\section*{Drude reflectivity of a liquid semiconductor}

\subsection*{Question}

A pulsed laser has melted the surface of a semiconductor. A weak monochromatic probe beam of angular frequency $\omega>0$ meets the flat melt surface at normal incidence from vacuum. The melt contains $n_e$ free electrons per volume, each of mass $m$ and charge $-e$, and their mean momentum relaxes with scattering time $\tau$.

\begin{enumerate}
\item[(a)] Derive the relative permittivity of the melt.
\item[(b)] Find the real and imaginary parts of its refractive index.
\item[(c)] Derive the reflectivity $R$ and write it in terms of the permittivity.
\item[(d)] Show that the power missing from the reflected beam equals the Joule heat in the melt.
\item[(e)] Find $R$ for low frequency and for rare collisions.
\item[(f)] Evaluate $R$ for a model of liquid germanium probed at 1064 nm.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The melt fills the half-space $z>0$. It is homogeneous, isotropic and nonmagnetic, and its properties are constant in time while it is probed.
\item In a short time $dt$ a fraction $dt/\tau$ of the electrons collides. The mean momentum of the electrons that have just collided is zero.
\item The field is taken as uniform along the path of an electron between collisions, so the current at a point depends on the field at that point.
\item Bound electrons and ions add nothing to the polarization. The background permittivity is therefore that of vacuum.
\item The response is kept to first order in the probe field.
\end{enumerate}

SI units are used. Physical fields are the real parts of complex fields proportional to $e^{-i\omega t}$. With this sign, absorption gives the permittivity a positive imaginary part. The beam travels towards $+z$, and its electric field points along $x$.

\subsection*{Solution to (a): permittivity}

Let $\mathbf p$ be the mean momentum per electron and $\mathbf F$ the mean force. After $dt$, the fraction $1-dt/\tau$ that has not collided has mean momentum $\mathbf p+\mathbf F\,dt$. The electrons that have collided contribute momentum of order $dt^2$ to the mean, since their fraction and the momentum gained since the collision are both of order $dt$. Hence
\begin{equation}
\mathbf p(t+dt)=\left(1-\frac{dt}{\tau}\right)\left(\mathbf p+\mathbf F\,dt\right)+O(dt^2),
\end{equation}
and the limit $dt\to0$ gives
\begin{equation}
\frac{d\mathbf p}{dt}=-\frac{\mathbf p}{\tau}+\mathbf F .
\label{eq:motion}
\end{equation}

The mean magnetic force is $-e\mathbf v\times\mathbf B$, where $\mathbf v=\mathbf p/m$ is the mean velocity. Both $\mathbf v$ and the magnetic field $\mathbf B$ of the probe are of first order in the probe amplitude, so their product is of second order and drops out by premise 5. What remains is $\mathbf F=-e\mathbf E$.

The homogeneous solution of \eqref{eq:motion} decays as $e^{-t/\tau}$. In the steady state $\mathbf v$ oscillates as $e^{-i\omega t}$, the derivative becomes a factor $-i\omega$, and
\begin{equation}
\mathbf v=-\frac{e\tau}{m}\,\frac{\mathbf E}{1-i\omega\tau}.
\label{eq:velocity}
\end{equation}
The current density $\mathbf J=-n_ee\mathbf v$ then obeys Ohm's law with a complex conductivity:
\begin{equation}
\mathbf J=\sigma\mathbf E,\qquad
\sigma=\frac{\sigma_0}{1-i\omega\tau},\qquad
\sigma_0=\frac{n_ee^2\tau}{m}.
\label{eq:sigma}
\end{equation}

Amp\`ere's law with the displacement current reads
\begin{equation}
\nabla\times\mathbf H=\mathbf J-i\omega\varepsilon_0\mathbf E
=-i\omega\varepsilon_0\left(1+\frac{i\sigma}{\varepsilon_0\omega}\right)\mathbf E .
\end{equation}
The bracket is the relative permittivity $\varepsilon$, because it multiplies the vacuum displacement current. Define the plasma frequency by
\begin{equation}
\omega_p^2=\frac{n_ee^2}{\varepsilon_0m},
\qquad\text{so that}\qquad
\sigma_0=\varepsilon_0\omega_p^2\tau .
\label{eq:wp}
\end{equation}
Inserting $\sigma$ and multiplying numerator and denominator by $1+i\omega\tau$ gives
\begin{equation}
\varepsilon=1+\frac{i\omega_p^2\tau}{\omega(1-i\omega\tau)}
=1+\frac{i\omega_p^2\tau(1+i\omega\tau)}{\omega(1+\omega^2\tau^2)} .
\end{equation}
With $\varepsilon=\varepsilon_1+i\varepsilon_2$, the two parts are
\begin{equation}
\boxed{\;\varepsilon_1=1-\frac{\omega_p^2\tau^2}{1+\omega^2\tau^2},
\qquad
\varepsilon_2=\frac{\omega_p^2\tau}{\omega(1+\omega^2\tau^2)}\;}
\label{eq:eps}
\end{equation}

The imaginary part is positive for every finite $\tau>0$. The real part vanishes where $1+\omega^2\tau^2=\omega_p^2\tau^2$. For $\omega_p\tau>1$ this happens at
\begin{equation}
\omega_0=\sqrt{\omega_p^2-\frac{1}{\tau^2}} ,
\label{eq:zero}
\end{equation}
and $\varepsilon_1$ is negative for $\omega<\omega_0$, because $\varepsilon_1$ rises with $\omega$.

\subsection*{Solution to (b): refractive index}

For $\mathbf E=E(z)\hat{\mathbf x}$, Faraday's law $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ gives a magnetic field along $y$, and Amp\`ere's law closes the system:
\begin{equation}
H=\frac{1}{i\omega\mu_0}\frac{dE}{dz},
\qquad
\frac{dH}{dz}=i\omega\varepsilon_0\varepsilon E .
\label{eq:maxwell}
\end{equation}
Eliminating $H$ and using $\varepsilon_0\mu_0=1/c^2$ yields
\begin{equation}
\frac{d^2E}{dz^2}+\frac{\omega^2}{c^2}\,\varepsilon E=0 .
\end{equation}
Its solutions are $e^{\pm iN\omega z/c}$ with $N^2=\varepsilon$. Write $N=n+i\kappa$. The factor $e^{iN\omega z/c}$ has modulus $e^{-\kappa\omega z/c}$. The field must stay finite as $z\to\infty$, so the root with $\kappa>0$ is taken with the plus sign in the exponent.

The real and imaginary parts of $N^2=\varepsilon$ are
\begin{equation}
n^2-\kappa^2=\varepsilon_1,\qquad 2n\kappa=\varepsilon_2 .
\label{eq:parts}
\end{equation}
Since $\varepsilon_2>0$ and $\kappa>0$, also $n>0$. The chosen root is thus the principal square root $\sqrt\varepsilon$. Taking the modulus of $N^2=\varepsilon$ gives a third relation,
\begin{equation}
n^2+\kappa^2=|\varepsilon|=\sqrt{\varepsilon_1^2+\varepsilon_2^2}.
\end{equation}
Half the sum and half the difference of this relation and the first one in \eqref{eq:parts} give
\begin{equation}
\boxed{\;n=\sqrt{\frac{|\varepsilon|+\varepsilon_1}{2}},\qquad
\kappa=\sqrt{\frac{|\varepsilon|-\varepsilon_1}{2}}\;}
\label{eq:nk}
\end{equation}
By \eqref{eq:parts}, $\kappa>n$ holds exactly when $\varepsilon_1<0$.

\subsection*{Solution to (c): reflectivity}

Let $k=\omega/c$, and let $E_0$ be the incident amplitude at $z=0$. With amplitude ratios $r$ for the reflected wave and $s$ for the transmitted wave,
\begin{equation}
E=\begin{cases}
E_0\left(e^{ikz}+r\,e^{-ikz}\right), & z<0,\\[2pt]
E_0\,s\,e^{iNkz}, & z>0.
\end{cases}
\end{equation}
The first relation in \eqref{eq:maxwell}, together with $1/(\mu_0c)=\varepsilon_0c$, gives
\begin{equation}
H=\begin{cases}
\varepsilon_0cE_0\left(e^{ikz}-r\,e^{-ikz}\right), & z<0,\\[2pt]
\varepsilon_0cE_0\,N s\,e^{iNkz}, & z>0.
\end{cases}
\end{equation}
The tangential electric field is continuous at $z=0$. The tangential magnetic field is continuous too, because the current density in the melt is finite and leaves no current sheet on the surface. Therefore
\begin{equation}
1+r=s,\qquad 1-r=Ns .
\label{eq:match}
\end{equation}
Adding the equations gives $2=(1+N)s$, and the first equation then gives $r$:
\begin{equation}
s=\frac{2}{1+N},\qquad r=\frac{1-N}{1+N}.
\label{eq:fresnel}
\end{equation}

The time-averaged energy flux along $z$ is $\tfrac12\mathrm{Re}(EH^*)$. In the vacuum it equals
\begin{equation}
\tfrac12\varepsilon_0c|E_0|^2\,
\mathrm{Re}\left(1-|r|^2+r\,e^{-2ikz}-r^*e^{2ikz}\right)
=\tfrac12\varepsilon_0c|E_0|^2\left(1-|r|^2\right).
\end{equation}
The last two terms in the bracket are a number minus its complex conjugate, so their sum is imaginary and carries no mean flux. The incident flux is $\tfrac12\varepsilon_0c|E_0|^2$, and the reflected fraction is $R=|r|^2$:
\begin{equation}
\boxed{\;R=\left|\frac{\sqrt{\varepsilon}-1}{\sqrt{\varepsilon}+1}\right|^2
=\frac{(n-1)^2+\kappa^2}{(n+1)^2+\kappa^2}\;}
\label{eq:R}
\end{equation}

The squares can be expanded with $n^2+\kappa^2=|\varepsilon|$ and $2n=\sqrt{2(|\varepsilon|+\varepsilon_1)}$. This removes the complex root:
\begin{equation}
R=\frac{1+|\varepsilon|-S}{1+|\varepsilon|+S},
\qquad S=\sqrt{2\left(|\varepsilon|+\varepsilon_1\right)} .
\label{eq:closed}
\end{equation}
At fixed $|\varepsilon|$,
\begin{equation}
\frac{\partial R}{\partial S}=-\frac{2(1+|\varepsilon|)}{(1+|\varepsilon|+S)^2}<0 .
\end{equation}
Of two media with equal $|\varepsilon|$, the one with the lower $\varepsilon_1$ therefore reflects more.

The opposite time convention $e^{+i\omega t}$ replaces $\varepsilon$, $N$ and $r$ by their complex conjugates. It leaves $R$ unchanged.

\subsection*{Solution to (d): energy balance}

The mean Joule heat per volume is $\tfrac12\mathrm{Re}(\sigma)|E|^2$. From $\varepsilon=1+i\sigma/(\varepsilon_0\omega)$ it follows that $\mathrm{Re}\,\sigma=\varepsilon_0\omega\varepsilon_2$. In the melt $|E|^2=|s|^2|E_0|^2e^{-2\kappa\omega z/c}$, so the heat density falls by a factor $e$ over the depth
\begin{equation}
\delta=\frac{c}{2\omega\kappa}.
\label{eq:depth}
\end{equation}
Integrating over the half-space and dividing by the incident flux gives the absorbed fraction
\begin{equation}
A=\frac{\omega\varepsilon_2}{c}\,|s|^2\int_0^\infty e^{-z/\delta}\,dz
=\frac{\varepsilon_2}{2\kappa}\,|s|^2
=n|s|^2=\frac{4n}{(n+1)^2+\kappa^2},
\label{eq:A}
\end{equation}
where $\varepsilon_2=2n\kappa$ was used. On the other side, \eqref{eq:R} gives
\begin{equation}
1-R=\frac{(n+1)^2-(n-1)^2}{(n+1)^2+\kappa^2}
=\frac{4n}{(n+1)^2+\kappa^2}.
\end{equation}
Thus $A=1-R$, as required. Since $n>0$ for finite $\tau$, the reflectivity is then below one.

\subsection*{Solution to (e): two limits}

\textbf{Low frequency.} Let $\omega\to0$ at fixed $\omega_p$ and $\tau$. By \eqref{eq:eps}, $\varepsilon_1$ tends to the finite value $1-\omega_p^2\tau^2$, while $\varepsilon_2$ grows as $\sigma_0/(\varepsilon_0\omega)$. Equation \eqref{eq:nk} then makes $n$ and $\kappa$ both approach $\sqrt{\sigma_0/(2\varepsilon_0\omega)}$ in ratio. The absorbed fraction $4n/[(n+1)^2+\kappa^2]$ approaches $2/n$, so to leading order
\begin{equation}
1-R\simeq2\sqrt{\frac{2\varepsilon_0\omega}{\sigma_0}} .
\label{eq:low}
\end{equation}

\textbf{Rare collisions.} Let $\tau\to\infty$ at fixed $\omega\neq\omega_p$. Then $\varepsilon_2\to0$ and $\varepsilon_1\to1-\omega_p^2/\omega^2$. For $\omega<\omega_p$ this limit is negative and $N$ becomes $i\kappa$. The numbers $i\kappa-1$ and $i\kappa+1$ have equal moduli, hence $R\to1$. For $\omega>\omega_p$ the index becomes real and
\begin{equation}
R\to\left(\frac{1-n}{1+n}\right)^2,\qquad
n=\sqrt{1-\frac{\omega_p^2}{\omega^2}} .
\end{equation}

\subsection*{Solution to (f): model of liquid germanium}

The model liquid has an assumed density of 45 atoms per nm$^3$ and an assumed 4 free electrons per atom. The electron mass is assumed to be the free-electron mass, and the collision broadening $\Gamma=\hbar/\tau$ is assumed to be 2.2 eV. The results below belong to this model.

The electron density is 180 per nm$^3$, and the scattering time is 0.299 fs. With the energies $W=\hbar\omega$ and $W_p=\hbar\omega_p$, equation \eqref{eq:eps} takes the form
\begin{equation}
\varepsilon_1=1-\frac{W_p^2}{W^2+\Gamma^2},\qquad
\varepsilon_2=\frac{\Gamma W_p^2}{W(W^2+\Gamma^2)} .
\end{equation}
The wavelength $\lambda$ gives $W=2\pi\hbar c/\lambda$, which is 1.17 eV. Equation \eqref{eq:wp} gives $W_p$ as 15.8 eV. The product $\omega\tau=W/\Gamma$ is 0.530. Inserting these values gives
\begin{equation}
\varepsilon_1=-39.0,\qquad \varepsilon_2=75.6,\qquad |\varepsilon|=85.1.
\end{equation}
The real part is negative, since the probe frequency lies below $\omega_0$ of \eqref{eq:zero}. Equation \eqref{eq:nk} then yields
\begin{equation}
n=4.80,\qquad \kappa=7.88,
\end{equation}
with $\kappa>n$ as part (b) requires. The heating depth \eqref{eq:depth} is 10.7 nm.

The leading low-frequency form \eqref{eq:low} would give a reflectivity of 0.713, and the limit of rare collisions would give 1. The full expression \eqref{eq:R} lies between them:
\begin{equation}
\boxed{\;R=0.799\;}
\end{equation}
The model melt absorbs the remaining fraction, 0.201, of the incident probe power.

The reflectivity $R$ is plotted against the photon energy $W$ below $W_p$, with $W_p$ fixed at 15.8 eV and, for the full expression and the low-frequency form, $\Gamma$ at 2.2 eV. The low-frequency form \eqref{eq:low} merges with the full expression at small $W$ and falls increasingly below it as $W$ grows. At the probe energy the full expression lies clearly apart from both limits.

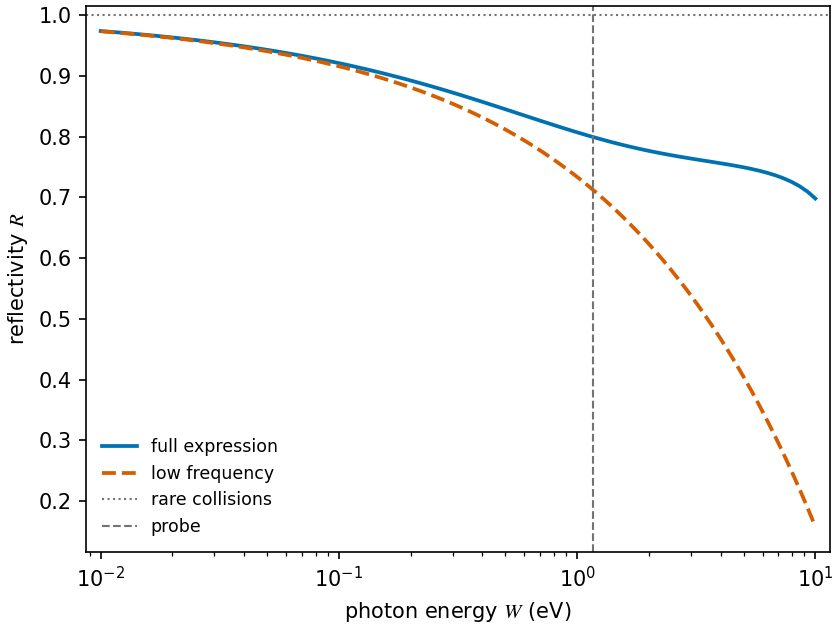

